Why does a wall-fed burner with no backmixing slip methane like a stirred tank?

QUESTION

I am modelling an inward-fired cylindrical burner for exhaust-gas abatement. One end is closed, and premixed gas enters uniformly through the porous side wall and burns at its inner face. A little methane gets through the face unburned and then oxidises in the hot core. If I treat the core as plug flow, I get an exponential age distribution at the outlet, and the burner length drops out. How can plug flow look like a stirred tank? And what should I change to cut the slip?

My model has radius R = 5 cm, length L = 30 cm and hot-gas velocity v = 0.5 m/s normal to the wall, just inside the face. The methane mole fraction there is 500 ppm. I assume a first-order loss rate k = 200 s⁻¹.

ANSWER

Each slice of wall feeds gas with a different distance left to travel. Gas entering near the outlet leaves young, and gas entering near the closed end leaves old. Under uniform feeding, this spread of ages is exponential.

Premises: the flow is steady, the hot gas has uniform density and temperature, and methane is a trace. Composition and axial velocity are uniform over each cross-section. The closed end feeds nothing. Axial mixing is absent until I add it below.

1. Dimensional analysis

The methane loss is linear, so the surviving fraction P does not depend on the inlet concentration. It can depend on R, L, v and k. These four quantities contain two dimensions, length and time, which leaves two groups: L/R and

Da = kτ, with τ = R/(2v).

The volume balance removes L/R. Up to a distance z from the closed end, the wall supplies 2πRzv, and this crosses an area πR². The axial velocity is therefore

u(z) = 2vz/R = z/τ.

With x = z/L, a fluid element obeys dx/dt = x/τ, which contains no L. Gas entering at x leaves at x = 1 after a time

t = τ ln(1/x).

Gas older than t at the outlet entered between 0 and x = exp(−t/τ). Entry is uniform in x, so this is also its fraction of the outflow. Differentiating gives the exit-age distribution

E(t) = (1/τ) exp(−t/τ) = (2v/R) exp(−2vt/R).

Methane entering at x survives with probability exp(−kt) = x^Da. Averaging over the wall gives

P = ∫₀¹ x^Da dx = 1/(1 + Da) = 1/(1 + kR/(2v)).

For your model, τ = 50 ms, Da = 10 and P = 0.0909. The outlet carries 45.5 ppm of methane.

2. Young and old gas

For t ≪ τ, E ≈ (1/τ)(1 − t/τ). The distribution starts at its maximum, because the feed is uniform and u is greatest at the outlet, so a given short interval of age covers the most wall there. For t ≫ τ, the survivors of the exponential are gas from the first fraction exp(−t/τ) of the length, where u is small. The crossover t = τ belongs to entry at x = 1/e, which is z = 11.0 cm here.

3. Slow and fast reaction

Small Da: expanding the fraction gives

P = 1 − Da + Da² − …

A plug-flow tube fed entirely at one end, with the same mean age τ, has P = exp(−Da) = 1 − Da + Da²/2 − … The two agree to first order, where the mean age alone matters. The spread of ages enters at second order and raises P by Da²/2.

Large Da: dividing numerator and denominator by Da gives

P = 1/Da − 1/Da² + …

Keeping these two terms underestimates P by the relative amount 1/Da². The end-fed tube would now be exponentially better: at your Da it would pass 4.54 × 10⁻⁵, against 0.0909 for the wall-fed burner.

The wall-fed burner is compared here with the end-fed plug-flow tube of the same mean age τ, as the surviving fraction P against Da. The two curves nearly coincide at small Da, then separate: the tube's falls off exponentially, while the burner's declines only about as 1/Da. The vertical line marks your model, at Da = 10.

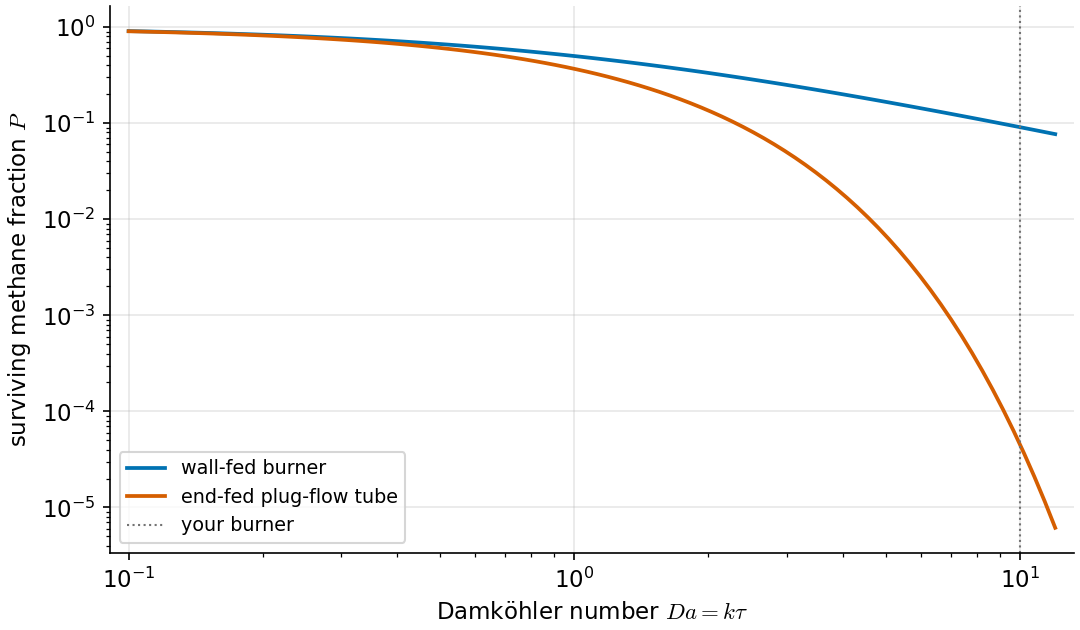

The weight x^Da shows where the slip comes from. Half of the surviving methane enters beyond x = 2^(−1/(1+Da)). For large Da, that is the last fraction ln 2/Da of the length. In your model it is the last 1.83 cm.

The leading terms 1 and 1/Da meet at Da = 1, where P = 1/2. Varying one parameter at a time, with the others at your values, puts the crossover at:

• k* = 2v/R = 20 s⁻¹. Below it, P ≈ 1 − k/k*; above it, P ≈ (k*/k)(1 − k*/k).
• R* = 2v/k = 5 mm. Below it, P ≈ 1 − R/R*; above it, P ≈ (R*/R)(1 − R*/R).
• v* = kR/2 = 5 m/s. Below it, P ≈ (v/v*)(1 − v/v*); above it, P ≈ 1 − v*/v.

These forms apply well away from the crossover.

4. Total emission scales differently

The emitted methane flow is proportional to the total gas flow times P:

2πRLv/(1 + kR/(2v)).

For small Da this tends to 2πRLv, with correction factor 1 − Da. For large Da it tends to 4πLv²/k, with correction factor 1 − 1/Da. The radius has cancelled: a wider burner admits more gas, and its longer residence time compensates. Halving v at fixed k multiplies your emission by 0.262; the limiting factors are 1/2 for small Da and 1/4 for large Da.

5. What length does

At fixed v, extending the porous wall leaves P unchanged, because the flow grows in proportion to the volume.

At fixed total flow Q, v falls as 1/L. The outlet velocity U = Q/(πR²) stays fixed, and Da = L/L*, where

L* = U/k = 3 cm.

Hence P ≈ 1 − L/L* for a short burner and P ≈ (L*/L)(1 − L*/L) for a long one.

Now add an unfed tube of length ℓ after the porous section, with the same radius, temperature and k. All the gas spends the extra time ℓ/U there, so

P = exp(−ℓ/L*)/(1 + Da).

For ℓ ≪ L* the added factor is 1 − ℓ/L*; for ℓ ≫ L* it is exponentially small. The crossover is again L*. The tail works because it also delays the gas that entered at the last edge of the porous wall.

Suppose the target is 1 ppm. The tail must have

ℓ = L* ln[45.5/1] = 11.5 cm.

Without a tail, you would need Da = 499. At unchanged v and k, that means a radius of 2.50 m.

6. Weak and strong axial mixing

Add a uniform axial dispersion coefficient K, with zero concentration gradient at both ends. Let g be the local methane concentration divided by its value at the wall face, and let κ = Kτ/L². The balance is

d(xg)/dx − κ g″ + Da g = 1, with g′(0) = g′(1) = 0.

The constant g = 1/(1 + Da) solves it for every κ. To see that no other solution exists, let w be the difference of two solutions. Multiplying its equation by w and integrating by parts gives

κ∫w′² dx + (½ + Da)∫w² dx + ½w(1)² = 0.

Every term is non-negative, so w = 0. The outlet result is therefore the same for κ ≪ 1 and κ ≫ 1, with zero correction and no crossover. Since P as a function of k is the Laplace transform of E(t), the age distribution is unchanged too.

That resolves the paradox. Without axial mixing, the wall-fed core already has a uniform methane concentration along its length, so axial mixing has no gradient to act on. To cut the slip, add an unfed hot section downstream of the porous wall.